# The electron–phonon vertex from the self-consistent potential

**Lecturer:** The result to derive is
$$H_{\rm ep}=\frac{1}{\sqrt N}\sum_{\mathbf k\mathbf q}\sum_{mn\nu} g_{mn\nu}(\mathbf k,\mathbf q)\,c^\dagger_{m,\mathbf k+\mathbf q}c_{n\mathbf k}\,(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}),$$
$$g_{mn\nu}(\mathbf k,\mathbf q)=\sum_{\kappa\alpha}\sqrt{\frac{\hbar}{2M_\kappa\omega_{\mathbf q\nu}}}\;e_{\kappa\alpha,\nu}(\mathbf q)\,\langle u_{m,\mathbf k+\mathbf q}|\partial_{\kappa\alpha,\mathbf q}v|u_{n\mathbf k}\rangle_{\rm cell}.$$

The premises are these.

1. The crystal has $N$ cells with periodic boundary conditions. The sums over $\mathbf k$ and $\mathbf q$ run over the $N$ allowed wave vectors of one Brillouin zone.
2. Atom $\kappa$ in cell $p$ is displaced by $u_{\kappa\alpha p}$ along $\alpha$. The lattice vector of the cell is $\mathbf R_p$.
3. The Kohn–Sham potential $V$ is real, local, spin independent and differentiable in the displacements. Its average over the crystal is set to zero. Spin labels are suppressed.
4. The lattice is harmonic and stable. Modes with $\omega_{\mathbf q\nu}=0$ are excluded.
5. $V$ is kept to first order in the displacements.

**Student:** I already object to premise 3. The ions move, so the perturbation is the change of the ionic potential. The electrons screen it afterwards.

**Lecturer:** The Kohn–Sham electrons move in $V=V_{\rm ion}+V_{\rm Hxc}[n]$, and $n$ changes with the displacements. Let $K=\delta V_{\rm Hxc}/\delta n$ and $\chi_0=\delta n/\delta V$, both at equilibrium. The chain rule gives
$$\partial V=\partial V_{\rm ion}+K\chi_0\,\partial V
\quad\Rightarrow\quad \partial V=(1-K\chi_0)^{-1}\partial V_{\rm ion},$$
provided that $1-K\chi_0$ is invertible. First-order expansion of $V$ therefore produces $\partial V$, with the screening inside it. Using $\partial V_{\rm ion}$ instead would drop the term $K\chi_0\,\partial V$.

## Quantised displacements

**Student:** Fine. Where does the square root come from?

**Lecturer:** From the normal modes. Let $e_{\kappa\alpha,\nu}(\mathbf q)$ be orthonormal eigenvectors of the dynamical matrix, defined with the phase $e^{i\mathbf q\cdot\mathbf R_p}$. Choose $e(-\mathbf q)=e^*(\mathbf q)$, which is possible because the force constants are real. Write
$$u_{\kappa\alpha p}=\frac{1}{\sqrt{NM_\kappa}}\sum_{\mathbf q\nu}e_{\kappa\alpha,\nu}(\mathbf q)\,e^{i\mathbf q\cdot\mathbf R_p}Q_{\mathbf q\nu},\qquad Q^\dagger_{\mathbf q\nu}=Q_{-\mathbf q\nu}.$$
The atomic momenta have the same expansion, with $\sqrt{M_\kappa/N}$ in front and $P_{\mathbf q\nu}$ in place of $Q_{\mathbf q\nu}$. Orthonormality of the eigenvectors and of the lattice phases turns the canonical commutators and the harmonic energy into
$$[Q_{\mathbf q\nu},P^\dagger_{\mathbf q'\nu'}]=i\hbar\,\delta_{\mathbf q\mathbf q'}\delta_{\nu\nu'},\qquad
H_{\rm ph}=\tfrac12\sum_{\mathbf q\nu}\left(P^\dagger_{\mathbf q\nu}P_{\mathbf q\nu}+\omega^2_{\mathbf q\nu}Q^\dagger_{\mathbf q\nu}Q_{\mathbf q\nu}\right).$$
Now set
$$Q_{\mathbf q\nu}=\sqrt{\frac{\hbar}{2\omega_{\mathbf q\nu}}}\,(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}),\qquad
P_{\mathbf q\nu}=-i\sqrt{\frac{\hbar\omega_{\mathbf q\nu}}{2}}\,(a_{\mathbf q\nu}-a^\dagger_{-\mathbf q\nu}).$$

**Student:** You could have put any number under that root.

**Lecturer:** The commutator and the energy fix it. With $[a_{\mathbf q\nu},a^\dagger_{\mathbf q'\nu'}]=\delta_{\mathbf q\mathbf q'}\delta_{\nu\nu'}$, the commutator of $Q_{\mathbf q\nu}$ and $P^\dagger_{\mathbf q\nu}$ is $i(\hbar/2)(1+1)=i\hbar$. In the energy, the products $a_{-\mathbf q\nu}a_{\mathbf q\nu}$ and their conjugates cancel between the two terms. Using $\omega_{-\mathbf q\nu}=\omega_{\mathbf q\nu}$, what remains is
$$H_{\rm ph}=\sum_{\mathbf q\nu}\hbar\omega_{\mathbf q\nu}\left(a^\dagger_{\mathbf q\nu}a_{\mathbf q\nu}+\tfrac12\right).$$
Substitution into the displacement gives
$$u_{\kappa\alpha p}=\frac{1}{\sqrt N}\sum_{\mathbf q\nu}\sqrt{\frac{\hbar}{2M_\kappa\omega_{\mathbf q\nu}}}\,e_{\kappa\alpha,\nu}(\mathbf q)\,e^{i\mathbf q\cdot\mathbf R_p}(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}).$$

## The lattice-periodic variation

**Student:** A phonon at general $\mathbf q$ breaks the lattice periodicity. How can its potential be lattice periodic?

**Lecturer:** The full variation is a phase times a periodic function. Shifting the whole displacement pattern by a lattice vector shifts $V$ by the same vector. Differentiating that statement at equilibrium gives
$$\frac{\partial V(\mathbf r)}{\partial u_{\kappa\alpha p}}=f_{\kappa\alpha}(\mathbf r-\mathbf R_p),$$
where $f_{\kappa\alpha}$ is the derivative for the atom in the cell at the origin. Define
$$\partial_{\kappa\alpha,\mathbf q}v(\mathbf r)=\sum_p e^{-i\mathbf q\cdot(\mathbf r-\mathbf R_p)}f_{\kappa\alpha}(\mathbf r-\mathbf R_p).$$
Replacing $\mathbf r$ by $\mathbf r+\mathbf R$ relabels the cells in this sum, so the function is lattice periodic. Taking out the phase gives
$$\sum_p e^{i\mathbf q\cdot\mathbf R_p}f_{\kappa\alpha}(\mathbf r-\mathbf R_p)=e^{i\mathbf q\cdot\mathbf r}\,\partial_{\kappa\alpha,\mathbf q}v(\mathbf r).$$
The first-order change of the potential is then
$$\Delta V(\mathbf r)=\frac{1}{\sqrt N}\sum_{\mathbf q\nu}\sum_{\kappa\alpha}\sqrt{\frac{\hbar}{2M_\kappa\omega_{\mathbf q\nu}}}\,e_{\kappa\alpha,\nu}(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}\,\partial_{\kappa\alpha,\mathbf q}v(\mathbf r)\,(a_{\mathbf q\nu}+a^\dagger_{-\mathbf q\nu}).$$

## The electronic matrix element

**Student:** The Bloch states extend over $N$ cells. Their normalisation should bring another power of $N$.

**Lecturer:** It brings $1/N$, and the lattice sum brings $N$. Take
$$\psi_{n\mathbf k}=N^{-1/2}e^{i\mathbf k\cdot\mathbf r}u_{n\mathbf k},\qquad \langle u_{m\mathbf k}|u_{n\mathbf k}\rangle_{\rm cell}=\delta_{mn}.$$
Split the crystal integral into cells. The functions $u$ and $\partial_{\kappa\alpha,\mathbf q}v$ repeat from cell to cell, so
$$\langle\psi_{m\mathbf k'}|e^{i\mathbf q\cdot\mathbf r}\partial_{\kappa\alpha,\mathbf q}v|\psi_{n\mathbf k}\rangle
=\left[\frac1N\sum_p e^{i(\mathbf k+\mathbf q-\mathbf k')\cdot\mathbf R_p}\right]
\int_{\rm cell}e^{i(\mathbf k+\mathbf q-\mathbf k')\cdot\mathbf r}\,u^*_{m\mathbf k'}\,\partial_{\kappa\alpha,\mathbf q}v\;u_{n\mathbf k}\,d^3r.$$
The bracket is 1 if $\mathbf k'=\mathbf k+\mathbf q+\mathbf G$ for some reciprocal lattice vector $\mathbf G$. For every other allowed $\mathbf k'$ it is a geometric sum over complete turns, which vanishes.

**Student:** And if $\mathbf G$ isn't zero, a factor $e^{-i\mathbf G\cdot\mathbf r}$ survives in your cell integral.

**Lecturer:** It is absorbed by the convention $\psi_{m,\mathbf k+\mathbf G}=\psi_{m\mathbf k}$, which means $u_{m,\mathbf k+\mathbf G}=e^{-i\mathbf G\cdot\mathbf r}u_{m\mathbf k}$. Then $u^*_{m\mathbf k'}=e^{i\mathbf G\cdot\mathbf r}u^*_{m,\mathbf k+\mathbf q}$, and the two phases cancel. The cell integral is $\langle u_{m,\mathbf k+\mathbf q}|\partial_{\kappa\alpha,\mathbf q}v|u_{n\mathbf k}\rangle_{\rm cell}$.

A one-electron potential becomes $\sum\langle\psi_{m\mathbf k'}|\Delta V|\psi_{n\mathbf k}\rangle c^\dagger_{m\mathbf k'}c_{n\mathbf k}$ in second quantisation. Inserting $\Delta V$ and the matrix element gives the stated $H_{\rm ep}$ and $g$. The surviving $N^{-1/2}$ is the one from the displacement.

**Student:** Your $g$ is complex. Is $H_{\rm ep}$ Hermitian?

**Lecturer:** Since $f_{\kappa\alpha}$ is real, $(\partial_{\kappa\alpha,\mathbf q}v)^*=\partial_{\kappa\alpha,-\mathbf q}v$. Together with $e^*(\mathbf q)=e(-\mathbf q)$ this yields
$$g^*_{mn\nu}(\mathbf k,\mathbf q)=g_{nm\nu}(\mathbf k+\mathbf q,-\mathbf q).$$
The adjoint of the $(\mathbf k,\mathbf q)$ term is therefore the term with initial wave vector $\mathbf k+\mathbf q$ and phonon wave vector $-\mathbf q$. The sum contains both, so $H_{\rm ep}^\dagger=H_{\rm ep}$.

## A model of the longitudinal X phonon in fcc Al

**Student:** Show me a number. Take the zone-boundary point X, where $\mathbf q$ and $-\mathbf q$ differ by a reciprocal lattice vector. I expect trouble with a factor of two.

**Lecturer:** Let $\mathbf q_X=(2\pi/a)(1,0,0)$. The vector $2\mathbf q_X$ is a reciprocal lattice vector of fcc, so X occurs once in the sum over $\mathbf q$. There $Q_X$ is Hermitian and equals $\sqrt{\hbar/(2\omega_X)}\,(a_X+a_X^\dagger)$. The general formula holds without an extra factor.

The plane waves at $\mathbf k+\mathbf q_X$ and $\mathbf k-\mathbf q_X$ have the same crystal momentum. They count as two final bands $m$, each with its own $g$.

**Student:** You still need a frequency and a potential.

**Lecturer:** For the frequency, assume that neighbouring (200) planes, a distance $a/2$ apart, are coupled by a force constant $\Phi$ per atom, and that more distant planes are uncoupled. For longitudinal motion along [100],
$$M\omega^2=4\Phi\sin^2(qa/4).$$
At small $q$ this gives $\omega^2=\Phi a^2q^2/(4M)$. Elasticity gives $\omega^2=C_{11}q^2/\rho$ with $\rho=4M/a^3$. Equating the two yields $\Phi=aC_{11}$, and at X the sine is 1:
$$\omega_X=2\sqrt{aC_{11}/M}.$$

Equating the two small-$q$ forms makes the plane model start along the elastic line, as the plot of $\hbar\omega$ from the zone centre to X shows for $C_{11}$ = 106.75 GPa, $M$ = 26.98 amu and an assumed $a$ = 4 Å. Towards X the model branch bends below that line and becomes flat, ending at 40.6 meV, where the elastic line would give 63.8 meV.

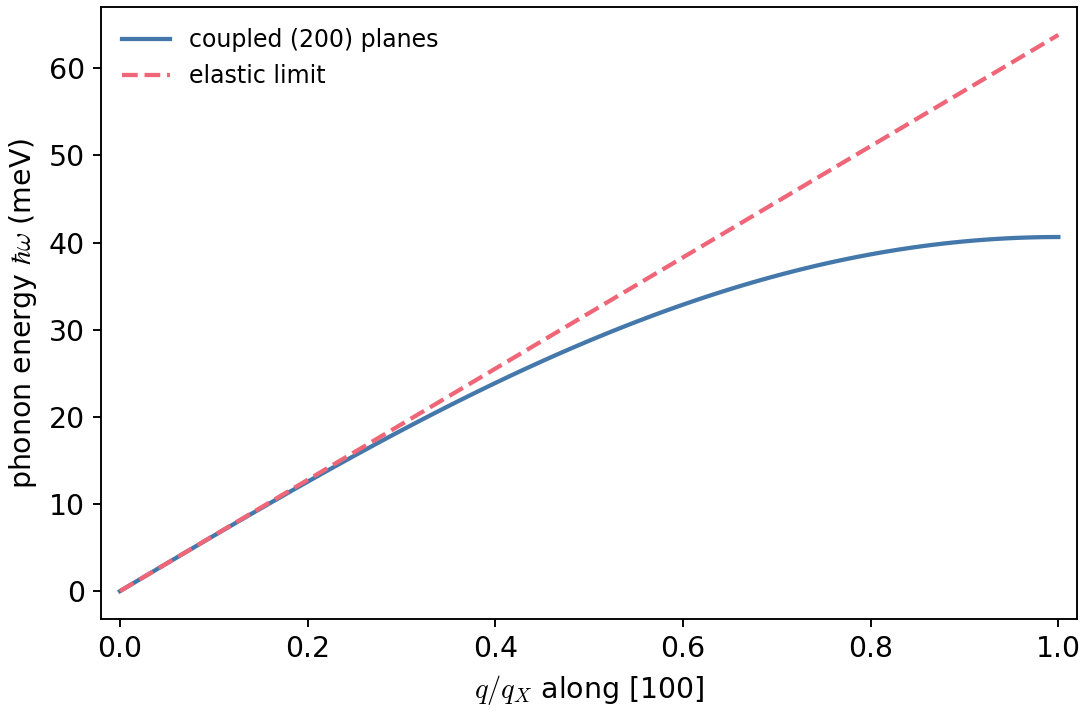

For the potential, assume that each ion carries its screened potential $w$ rigidly, so that $V(\mathbf r)=\sum_p w(\mathbf r-\mathbf R_p-\mathbf u_p)$ up to a constant. Here $w$ has the period of the whole crystal. Then $f_\alpha=-\partial_\alpha w$. Assume also single plane waves at $\mathbf k$ and $\mathbf k+\mathbf q$, for which both $u$ equal $\Omega^{-1/2}$, with $\Omega$ the primitive cell volume. The sum over $p$ extends the cell integral to the crystal, and integration by parts gives
$$\langle u_{\mathbf k+\mathbf q}|\partial_{\alpha,\mathbf q}v|u_{\mathbf k}\rangle_{\rm cell}
=-\frac1\Omega\int_{N\Omega}e^{-i\mathbf q\cdot\mathbf r}\,\partial_\alpha w\,d^3r=-iq_\alpha w_{\mathbf q},\qquad
w_{\mathbf q}=\frac1\Omega\int_{N\Omega}e^{-i\mathbf q\cdot\mathbf r}w\,d^3r.$$

**Student:** So the longitudinal eigenvector picks out $q_X=2\pi/a$.

**Lecturer:** Yes. With $\mathbf e=(1,0,0)$,
$$g_X=-i\sqrt{\frac{\hbar}{2M\omega_X}}\;\frac{2\pi}{a}\,w_X,\qquad
|g_X|^2=\frac{\pi^2\hbar\,w_X^2}{a^2\sqrt{aMC_{11}}}.$$

The inputs are as follows.

| Quantity | Value | Status |
|---|---|---|
| $C_{11}$ | 106.75 GPa | compiled room-temperature value (Blaschke) |
| $M$ | 26.98 amu | given |
| $a$ | 4 Å | assumed |
| $\lvert w_X\rvert$, with $w_X<0$ | 3 eV | assumed |
| $N$ | 1000 | given, 10 cells along each primitive axis |

The steps give these values.

| Result of the model | Value |
|---|---|
| $\hbar\omega_X$ | 40.6 meV |
| $\sqrt{\hbar/(2M\omega_X)}$ | 0.0437 Å |
| $\lvert q_Xw_X\rvert$ | 4.71 eV/Å |
| $\lvert g_X\rvert$ | 206 meV |

**Student:** Is that last entry the matrix element for emitting one phonon?

**Lecturer:** The Hamiltonian still carries $N^{-1/2}$. Start with the plane wave $\mathbf k$ occupied, $\mathbf k+\mathbf q_X$ empty and no phonon present. Emission of one X phonon has a matrix element of magnitude $|g_X|/\sqrt N$, which is 6.51 meV in this crystal. Both energies belong to the model, since they rest on the assumed $a$, $w_X$, plane coupling and plane-wave states.